# Cathode field distortion by a trapped charge sheet: charge and depth from four currents

**Lecturer:** A tunnel oxide of thickness $d$ = 7 nm lies between two planar electrodes, L and R, and an electrical stress has left charge trapped in it. The polarity is called $+$ when L is the cathode and $-$ when R is. These current densities are made for the exercise and rounded as data are.

| Reading | Oxide | Polarity | Oxide voltage, magnitude (V) | Current density (A/m²) |
|---|---|---|---|---|
| $J_0$ | fresh | $+$ | $V_0$ = 7.7 | 414 |
| $J_1$ | fresh | $+$ | $V_1$ = 7.0 | 38.0 |
| $J_+$ | stressed | $+$ | $V_0$ = 7.7 | 146 |
| $J_-$ | stressed | $-$ | $V_0$ = 7.7 | 142 |

Each current has an independent relative error $\sigma$ = 3 %, taken as the standard deviation of $\ln J$. The thickness has an independent error $\sigma_d$ = 0.1 nm, and we take the voltages as free of error for now. Find the sign, amount and depth of the charge, the fields it produces, and the uncertainties.

**Student:** Those are currents, and you are asking for a charge. What may I assume?

**Lecturer:** The problem is one-dimensional, and the electrodes are ideal conductors of equal work function. The oxide has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, with an assumed $\varepsilon_r$ = 3.9, so our results belong to this model oxide. The fresh oxide is uncharged. The stressed oxide holds a sheet of charge $Q$ per unit area, negative for electrons, at distance $s$ from L. Taking a reading does not alter the sheet, and the model leaves out the space charge of the moving electrons.

## The fields

**Student:** The voltage is fixed, so the field is $V/d$. How can the charge matter?

**Lecturer:** The voltage fixes the average field. Take polarity $+$, measure $x$ from the cathode, and write $F=\mathrm d\varphi/\mathrm dx$ for the potential $\varphi$, so that $F$ is positive when the field points from anode to cathode. It has a constant value $F_c$ between cathode and sheet, and another, $F_a$, between sheet and anode. Gauss's law at the sheet and the sum of the two potential drops give

$$F_c-F_a=\frac{Q}{\varepsilon},\qquad F_c\,s+F_a\,(d-s)=V .$$

Eliminating either field,

$$F_c=\frac Vd+\frac Q\varepsilon\left(1-\frac sd\right),\qquad F_a=\frac Vd-\frac Q\varepsilon\,\frac sd . \tag{1}$$

These are the field magnitudes as long as both are positive. Trapped electrons lower the cathode field and raise the anode field.

**Student:** I object. A sheet makes a field of magnitude $|Q|/2\varepsilon$ on each side, whatever the distance. There should be no $s$ in your answer.

**Lecturer:** That contribution is $+Q/2\varepsilon$ in $F_c$ and $-Q/2\varepsilon$ in $F_a$. By itself it would change the voltage by $(Q/\varepsilon)(s-d/2)$. The source holds $V$ fixed by moving charge between the electrodes, which adds the uniform field $(Q/\varepsilon)(1/2-s/d)$. Add the two contributions and you recover (1). The position enters through the electrodes.

## From currents to fields

**Student:** I still need a link between field and current.

**Lecturer:** Take the Fowler–Nordheim law for a triangular barrier,

$$J=AF_c^2\exp(-B/F_c),$$

with unknown positive constants $A$ and $B$, the same for both electrodes and unchanged by the stress. The barrier is triangular if the sheet lies beyond the tunnelling distance $\ell=\Phi/(qF_c)$ from the cathode. Here $q$ is the elementary charge and $\Phi$ the barrier height, assumed to be 3.1 eV. We shall check this condition on the solution.

Define $u=F_cd$, the voltage at which the fresh oxide would have the same cathode field, and $b=Bd$. Dividing by the reading $J_0$ removes $A$:

$$\ln\frac{J}{J_0}=2\ln\frac{u}{V_0}-b\left(\frac1u-\frac1{V_0}\right). \tag{2}$$

For the second fresh reading $u=V_1$, so

$$b=\frac{\ln(J_0/J_1)-2\ln(V_0/V_1)}{1/V_1-1/V_0}, \tag{3}$$

which is 169 V.

**Student:** Equation (2) is transcendental in $u$. How do I know that it has a single solution?

**Lecturer:** Its right side runs from $-\infty$ to $+\infty$ as $u$ runs over the positive values, and its slope

$$g=\frac{\mathrm d\ln J}{\mathrm du}=\frac2u+\frac b{u^2}$$

is positive. With $w=b/2u$ and $w_0=b/2V_0$, it becomes $we^w=w_0e^{w_0}\sqrt{J_0/J}$. The principal branch $W$ of the Lambert function inverts $we^w$, so

$$u_\pm=\frac{b}{2W\!\left(w_0e^{w_0}\sqrt{J_0/J_\pm}\right)} .$$

The stressed readings give $u_+$ = 7.379 V and $u_-$ = 7.370 V. Call the deficits $D_\pm=V_0-u_\pm$. They are $D_+$ = 0.321 V and $D_-$ = 0.330 V.

## From fields to charge and depth

**Student:** Then $D_+$ gives me the charge. Why bother with the reverse polarity?

**Lecturer:** Multiply the cathode field in (1) by $d$. For the reverse polarity, replace $s$ by $d-s$, the distance of the sheet from R:

$$D_+=-\frac Q\varepsilon\,(d-s),\qquad D_-=-\frac Q\varepsilon\,s . \tag{4}$$

One polarity fixes a product of charge and distance. Two polarities separate the factors. With the sum $S=D_++D_-$ and the relative depth $r=s/d$,

$$Q=-\frac{\varepsilon S}{d},\qquad r=\frac{D_-}{S}. \tag{5}$$

Both deficits are positive, so the charge is negative and $0<r<1$. The number of trapped electrons per unit area is $N=-Q/q$ = 2.00 × 10¹² cm⁻², and their depth is $s$ = 3.54 nm. Without $J_-$ you could as well have put the sheet at 5 nm with 3.46 × 10¹² cm⁻², which gives the same $J_+$.

The two curves cross only once, at $s$ = 3.54 nm: each shows the $N$ that (4) requires at a given depth to reproduce one stressed reading, with $d$ = 7 nm and $\varepsilon_r$ = 3.9 held fixed. Moving the sheet toward R takes more charge to explain $J_+$ and less to explain $J_-$. The outer vertical lines mark the tunnelling distances $\ell_\pm$ from the two cathodes, and the triangular barrier requires $s>\ell_+$ on the $J_+$ curve and $s<d-\ell_-$ on the $J_-$ curve.

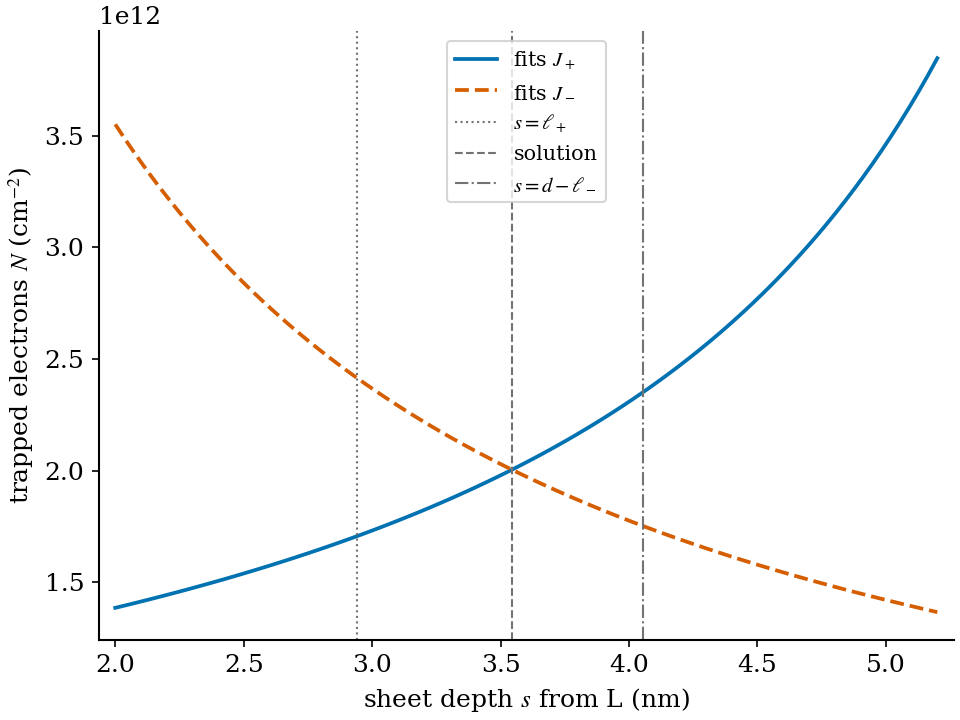

**Student:** The current in polarity $+$ fell by 65 %. Has the cathode field collapsed?

**Lecturer:** It went from 1.100 V/nm to 1.054 V/nm, a drop of 4.2 %. The current magnifies a small relative change of field by $\mathrm d\ln J/\mathrm d\ln u=2+b/u$, which is 24.9 at $u_+$. Comparing (1) with (4) also gives the anode field in polarity $+$,

$$F_a=\frac{V_0+D_-}{d},$$

or 1.147 V/nm, a rise of 4.3 %. The reverse reading thus measures the extra field on the anode side of the forward polarity. Both fields are positive, as we required.

**Student:** And the triangular barrier?

**Lecturer:** The tunnelling distances are 2.94 nm from L in polarity $+$ and 2.94 nm from R in polarity $-$. The sheet is 3.54 nm from L and 3.46 nm from R, so it lies beyond both. In the fresh oxide the longer distance, at $V_1$, is 3.10 nm, less than $d$. The solution satisfies the premise.

## How the errors carry through

**Student:** You fitted four unknowns, $A$, $B$, $Q$ and $s$, to four readings. There are no residuals, so where do error bars come from?

**Lecturer:** From the stated errors of the readings, which we propagate to first order. Write $y=\ln J$ for each reading. Varying (3) and (2) gives

$$\delta b=\frac{\delta y_0-\delta y_1}{1/V_1-1/V_0},\qquad \delta y_\pm-\delta y_0=g_\pm\,\delta u_\pm-\left(\frac1{u_\pm}-\frac1{V_0}\right)\delta b ,$$

where $g_\pm$ is the slope at $u_\pm$. Eliminate $\delta b$ and use $\delta D_\pm=-\delta u_\pm$:

$$\delta D_\pm=\frac{(1-t_\pm)\,\delta y_0+t_\pm\,\delta y_1-\delta y_\pm}{g_\pm},\qquad t_\pm=\frac{1/u_\pm-1/V_0}{1/V_1-1/V_0}. \tag{6}$$

The weight $t_\pm$ places a stressed reading between the two fresh ones on a $1/u$ axis. Here $t_+$ = 0.435 and $t_-$ = 0.447, with $g_+$ = 3.38 V⁻¹ and $g_-$ = 3.39 V⁻¹.

**Student:** So I compute an error for each deficit and add the two in quadrature.

**Lecturer:** That would treat them as independent, but both contain $\delta y_0$ and $\delta y_1$. From (6), the variances and the covariance are

$$C_{\pm\pm}=\sigma^2\,\frac{1+(1-t_\pm)^2+t_\pm^2}{g_\pm^2},\qquad C_{+-}=\sigma^2\,\frac{(1-t_+)(1-t_-)+t_+t_-}{g_+g_-}.$$

The standard deviations of $D_+$ and $D_-$ are 10.9 mV and 10.9 mV, and their correlation coefficient $C_{+-}/\sqrt{C_{++}C_{--}}$ is 0.34. The variations of the sum and the relative depth are

$$\delta S=\delta D_++\delta D_-,\qquad \delta r=\frac{(1-r)\,\delta D_--r\,\delta D_+}{S},$$

so that

$$\sigma_S^2=C_{++}+C_{--}+2C_{+-},$$

$$\sigma_r^2=\frac{r^2C_{++}+(1-r)^2C_{--}-2r(1-r)\,C_{+-}}{S^2}. \tag{7}$$

This gives $\sigma_S/S$ = 2.7 % and $\sigma_r$ = 0.0096. Dropping the covariance would give 2.4 % and 0.0118, too small for the charge and too large for the depth.

**Student:** Why should a shared error help with the depth?

**Lecturer:** Take the case $J_+=J_-$. Then $r=1/2$, the two weights are equal, and so are the two slopes. The fresh readings cancel in $\delta r$, leaving

$$\delta r=\frac{\delta y_+-\delta y_-}{2gS},\qquad \sigma_r=\frac{\sigma}{\sqrt2\,gS}.$$

Equal currents mean equal cathode fields, whatever $A$ and $B$ are. With our $S$ and the mean of our two slopes, this short formula gives 0.0096, within one percent of (7).

**Student:** But our currents differ. Since $J_-$ is lower, the sheet must be nearer to R.

**Lecturer:** The estimate is $r$ = 0.506 ± 0.010. It exceeds $1/2$ by 0.65 standard deviations, which is less than one. The data are consistent with a sheet at mid-thickness.

**Student:** You have not used the error of the thickness.

**Lecturer:** Equations (2) and (3) contain neither $d$ nor $\varepsilon$, so $S$ and $r$ are independent of both. They enter when we convert to $N$ and $s$. At the assumed permittivity, (5) and $s=rd$ give

$$\left(\frac{\sigma_N}{N}\right)^2=\left(\frac{\sigma_S}{S}\right)^2+\left(\frac{\sigma_d}{d}\right)^2,\qquad \sigma_s^2=d^2\sigma_r^2+r^2\sigma_d^2 .$$

Hence $\sigma_N/N$ = 3.1 % and $\sigma_s$ = 0.084 nm. A different assumed permittivity would rescale $N$ in proportion and leave $s$ unchanged.

## What rests on the premises

**Student:** Suppose the oxide voltage in the two stressed readings carries a pure offset $v$, with $A$ and $B$ unchanged. Then your voltages are wrong.

**Lecturer:** Let the oxide voltage after stress be $V_0+v$ in polarity $+$ and $V_0-v$ in polarity $-$. By (1), the deficits we infer become $D_+-v$ and $D_-+v$. Their sum is unchanged, and so is the inferred charge, but the inferred $r$ moves by $v/S$. An offset of $S\sigma_r$ = 6.3 mV therefore moves the depth as much as one standard deviation from the current errors. Our error bar on the depth presupposes an offset well below that.

**Student:** Here is a worse doubt. A smaller prefactor $A$ would lower both currents by a common factor, with no charge at all. That is what the table shows, within the errors.

**Lecturer:** These four readings cannot exclude it, which is why an unchanged $A$ was a premise. The two explanations do predict different values for a fifth reading, on the stressed oxide at $V_1$ in polarity $+$. A changed prefactor gives $J_1J_+/J_0$ = 13.4 A/m². Trapped charge gives (2) with $u=V_1-D_+$, which is 10.8 A/m². The tunnelling distance there is 3.25 nm, still short of the sheet, so the prediction lies within the model.

**Student:** And why should the charge be a sheet?

**Lecturer:** Replace it by a density $\rho(x)$. In polarity $+$, Gauss's law gives $F(x)=F_c-\varepsilon^{-1}\int_0^x\rho(x')\,\mathrm dx'$. Integrate across the oxide, set the result equal to $V_0$, and repeat from the other electrode:

$$D_+=-\frac1\varepsilon\int_0^d(d-x)\,\rho\,\mathrm dx,\qquad D_-=-\frac1\varepsilon\int_0^d x\,\rho\,\mathrm dx .$$

This is (4), with $Q=\int\rho\,\mathrm dx$ the net charge and $s=Q^{-1}\int x\rho\,\mathrm dx$ its centroid. Distributions that share these two numbers therefore have the same cathode fields. If $\rho\le0$ throughout, then $F(x)\ge F_c>0$ across the oxide, and likewise in the reverse polarity. Such distributions give the same currents, provided they stay clear of both tunnelling distances. Two sheets of charge $Q/2$, placed 0.3 nm on either side of $s$, are one example.

**Student:** Then I may claim a net charge and a centroid, but no width.

**Lecturer:** Yes. Under our premises the oxide holds a net 2.00 × 10¹² electrons per cm², uncertain by 3.1 %, with their centroid 3.54 ± 0.08 nm from L. At the fixed voltage $V_0$ in polarity $+$, they lower the cathode field by (4.17 ± 0.14) % and raise the anode field by (4.28 ± 0.14) %.